# Dual-mode sorption of water in a polyimide film from time lags

## Problem

A model glassy polyimide film of thickness $L=$ 50 µm, initially empty, is held at 320 K. Water vapour at pressure $p$ is applied at $x=0$, and vacuum is kept at $x=L$. The data below were made for this exercise and rounded.

| $p$ / Pa | time lag $\theta$ / s |
|---:|---:|
| 50 | 4010 |
| 500 | 3110 |
| 5000 | 1510 |

The steady flux at $p_3=$ 5000 Pa is $J=$ 1.51 × 10¹⁴ cm⁻² s⁻¹, counted in molecules. Standard errors are $\sigma=$ 10 s for each lag and $r_J=$ 1% for $J$; all errors are independent. $L$ and $p$ are taken as exact.

Mobile water has concentration $c$ and constant diffusivity $D$. Immobile water is in local equilibrium with it, so the total content is

$$C(c)=c+\frac{Nc}{K+c},\qquad c(0)=c_0=Sp,\quad c(L)=0.$$

Find $D$, $S$, $N$, $K$ and their standard errors.

## Solution

**1. Time lag.** Multiply $\partial_t C=D\,\partial_x^2c$ by $x$ and integrate over the film:

$$\frac{d}{dt}\int_0^L xC\,dx=Dc_0-LJ_{\text{out}}(t),\qquad J_{\text{out}}=-D\,\partial_xc|_L .$$

Integrate over time from the empty state. As $c\to c_0(1-x/L)$, the amount released per area tends to $(Dc_0/L)(t-\theta)$, with

$$\theta=\frac{1}{Dc_0}\int_0^L x\,C\big(c_0(1-x/L)\big)\,dx .$$

Put $s=1-x/L$, $u=c_0/K$, $\tau=L^2/(6D)$ and $A=\tau N/K$. Then

$$\theta=\tau+A f(u),\qquad f(u)=6\int_0^1\frac{s(1-s)}{1+us}ds=\frac3u+\frac6{u^2}-\frac{6(1+u)\ln(1+u)}{u^3}.$$

**2. Inversion.** Since $u_i=Sp_i/K$, we have $u_1=u_2/10$ and $u_3=10u_2$. Eliminating $\tau$ and $A$ gives

$$\frac{f(u_1)-f(u_2)}{f(u_2)-f(u_3)}=\frac{\theta_1-\theta_2}{\theta_2-\theta_3}=0.562.$$

The root is unique. In $\ln u$, $-df/d\ln u$ is a convolution of log-concave functions, and so is $f(u)-f(10u)$. The left side is therefore non-decreasing in $u_2$. It is analytic and runs from 1/10 to 10, so it increases strictly.

The root is $u_2=$ 0.998. Then

$$A=\frac{\theta_1-\theta_3}{f(u_1)-f(u_3)}=3330\ \text{s},\qquad \tau=\theta_1-Af(u_1)=838\ \text{s}.$$

The steady flux $J=DSp_3/L$ completes the set:

$$D=\frac{L^2}{6\tau},\quad S=\frac{JL}{Dp_3},\quad K=\frac{Sp_3}{u_3},\quad N=\frac{KA}{\tau}.$$

The time lag falls from $\tau+A$ at low pressure towards $\tau$ at high pressure, and the three data lie on the descent between these limits. The curve is $\theta=\tau+Af(Sp/K)$ against $p$, with $\tau=$ 838 s, $A=$ 3330 s and $S/K=$ 0.00200 Pa⁻¹ held fixed; it passes through all three points because three parameters were determined from three lags.

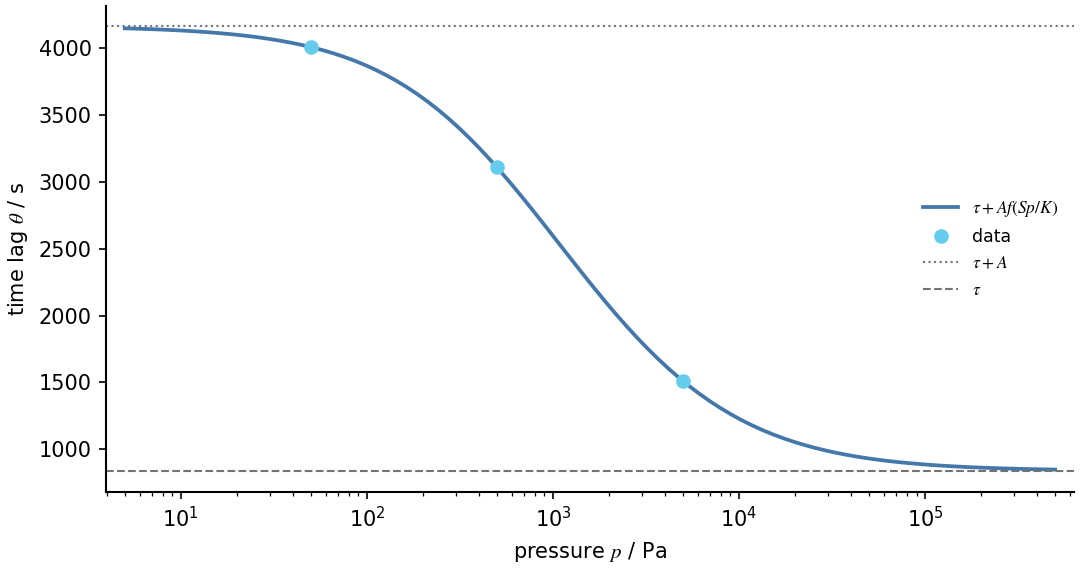

**3. Errors.** Let $g(u)=u f'(u)$:

$$g(u)=-\frac3u-\frac{18}{u^2}+\frac{(18+12u)\ln(1+u)}{u^3}.$$

To first order, $\delta\theta_i/\sigma=\sum_jB_{ij}\,\delta q_j$, where $q=(\ln\tau,\ln A,\ln(S/K))$ and row $i$ of $B$ is $(\tau,\,Af(u_i),\,Ag(u_i))/\sigma$. The covariance of $q$ is $V=(B^{T}B)^{-1}$. From step 2, with constants dropped,

$$\ln D=-q_1,\quad \ln S=\ln J+q_1,\quad \ln K=\ln J+q_1-q_3,\quad \ln N=\ln J+q_2-q_3 .$$

The squared relative errors are therefore

$$\begin{aligned}
r_D^2&=V_{11}, & r_S^2&=r_J^2+V_{11},\\
r_K^2&=r_J^2+V_{11}+V_{33}-2V_{13}, & r_N^2&=r_J^2+V_{22}+V_{33}-2V_{23}.
\end{aligned}$$

**Answer**

| Parameter | Value | Relative standard error |
|---|---:|---:|
| $D$ / cm² s⁻¹ | 4.97 × 10⁻⁹ | 2.8% |
| $S$ / cm⁻³ Pa⁻¹ | 3.04 × 10¹⁶ | 3.0% |
| $K$ / cm⁻³ | 1.52 × 10¹⁹ | 1.9% |
| $N$ / cm⁻³ | 6.04 × 10¹⁹ | 3.5% |